# Depletion edges in balanced silicon superjunction columns

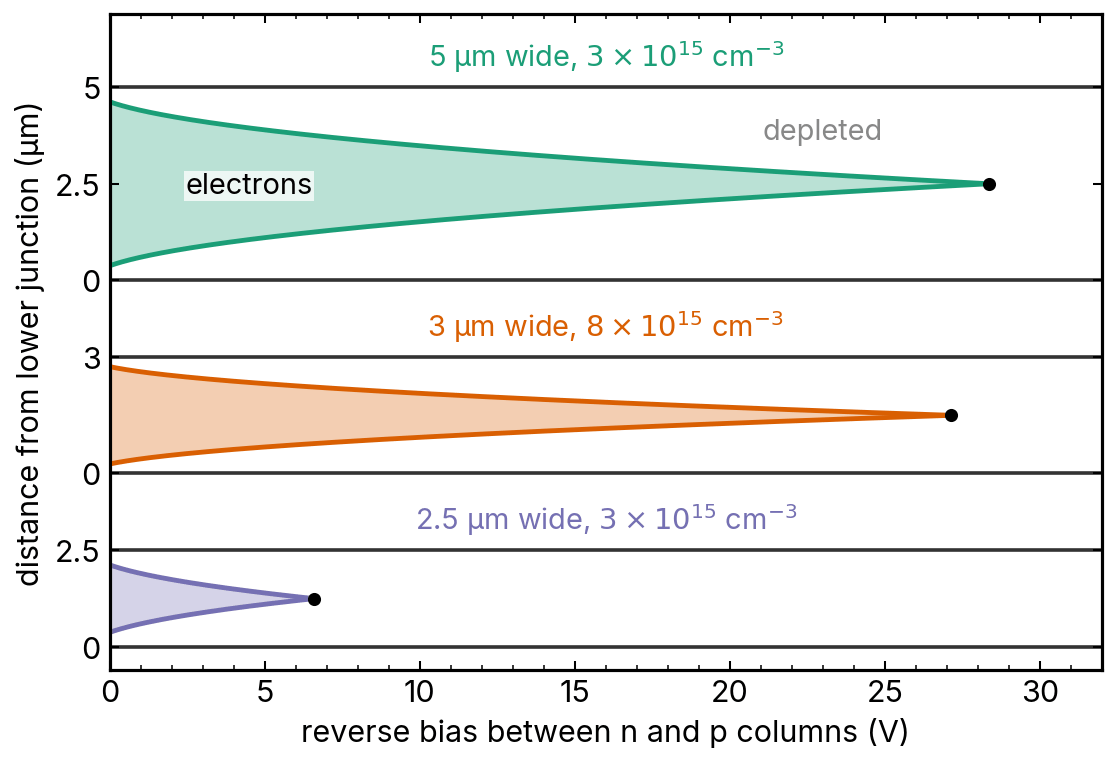

**Figure 1.** Electron-filled core (shaded) of three silicon n columns as a function of the reverse bias against the neighbouring p columns. Dark horizontal lines mark the two junctions of each n column, and distance is counted from the lower one. Black points mark pinch-off, where the two depletion edges meet. Each n column lies between p columns of equal width and doping. The edges were calculated in the depletion approximation for abrupt junctions at 300 K.

## The path of one edge

We follow the lower depletion edge of the 5 µm column, the lower teal curve in Fig. 1. At zero bias it already stands about 0.4 µm inside the column, because the built-in potential $V_{bi}$ has emptied that strip. Reverse bias then drives it towards the mid-plane, quickly at first and ever more slowly. Each step uncovers more donor charge, which raises the field at the junction, and this field extends over a longer distance. With $d$ the depth of the edge, $N$ the doping, $q$ the elementary charge and $\varepsilon$ the permittivity, the applied bias $V_R$ obeys

$$V_R+V_{bi}=\frac{qNd^2}{\varepsilon}.$$

The column width does not appear in this relation. The purple column, equally doped but half as wide, shows the consequence. A vertical line drawn upwards from its black point meets the lower teal curve halfway between the junction and the mid-plane. Up to that bias the two lower edges have moved identically. In the purple column the edge has now met its partner from the opposite junction; in the teal column it has as far to go again.

The second half of the path is much more expensive than the first. Doubling $d$ quadruples the total junction potential, yet the applied biases at the teal and purple points, $V_5$ and $V_{2.5}$, stand in a ratio somewhat larger than four. The excess reveals the potential that was present before any bias was applied. Setting $V_5+V_{bi}=4(V_{2.5}+V_{bi})$ gives

$$V_{bi}=\frac{V_5-4V_{2.5}}{3}.$$

The two points, read from the bias axis, yield roughly 0.6–0.7 V. The estimate is sensitive to the purple point: an error of 0.1 V there shifts the result by 0.13 V.

At the teal point the edge ceases to exist. The lateral potential drop then has almost no further charge to uncover and stops growing, so additional bias must be taken up along the columns. The sharp tip is a property of the approximation: with mobile carriers included, pinch-off of the 5 µm column is smeared over roughly half a volt.

## A shorter path through denser donors

In the orange column the edge has only 1.5 µm to travel, but pinch-off occurs within about a volt of the teal value. The shorter path is offset by the higher doping. At pinch-off $d=W/2$, where $W$ is the column width, so the total potential scales as $NW^2$. The ratio of orange to teal is

$$\frac{8\times3^2}{3\times5^2}=0.96.$$

The two columns nevertheless differ in what has been removed. The donor dose $NW$, which is also the number of electrons per junction area that a fully neutral column would hold, is $8\times3/(3\times5)=1.6$ times larger in the orange column. For nearly the same bias, its edges therefore clear a column with 60% more carriers to offer when the transistor conducts.

This gain is paid for at the junction. The peak lateral field at pinch-off, $qNW/(2\varepsilon)$, follows the dose and rises from 0.116 to 0.186 MV/cm. Similar pinch-off biases thus conceal different electrical loads on the silicon: the orange column supports almost the same potential with a stronger field over a shorter distance.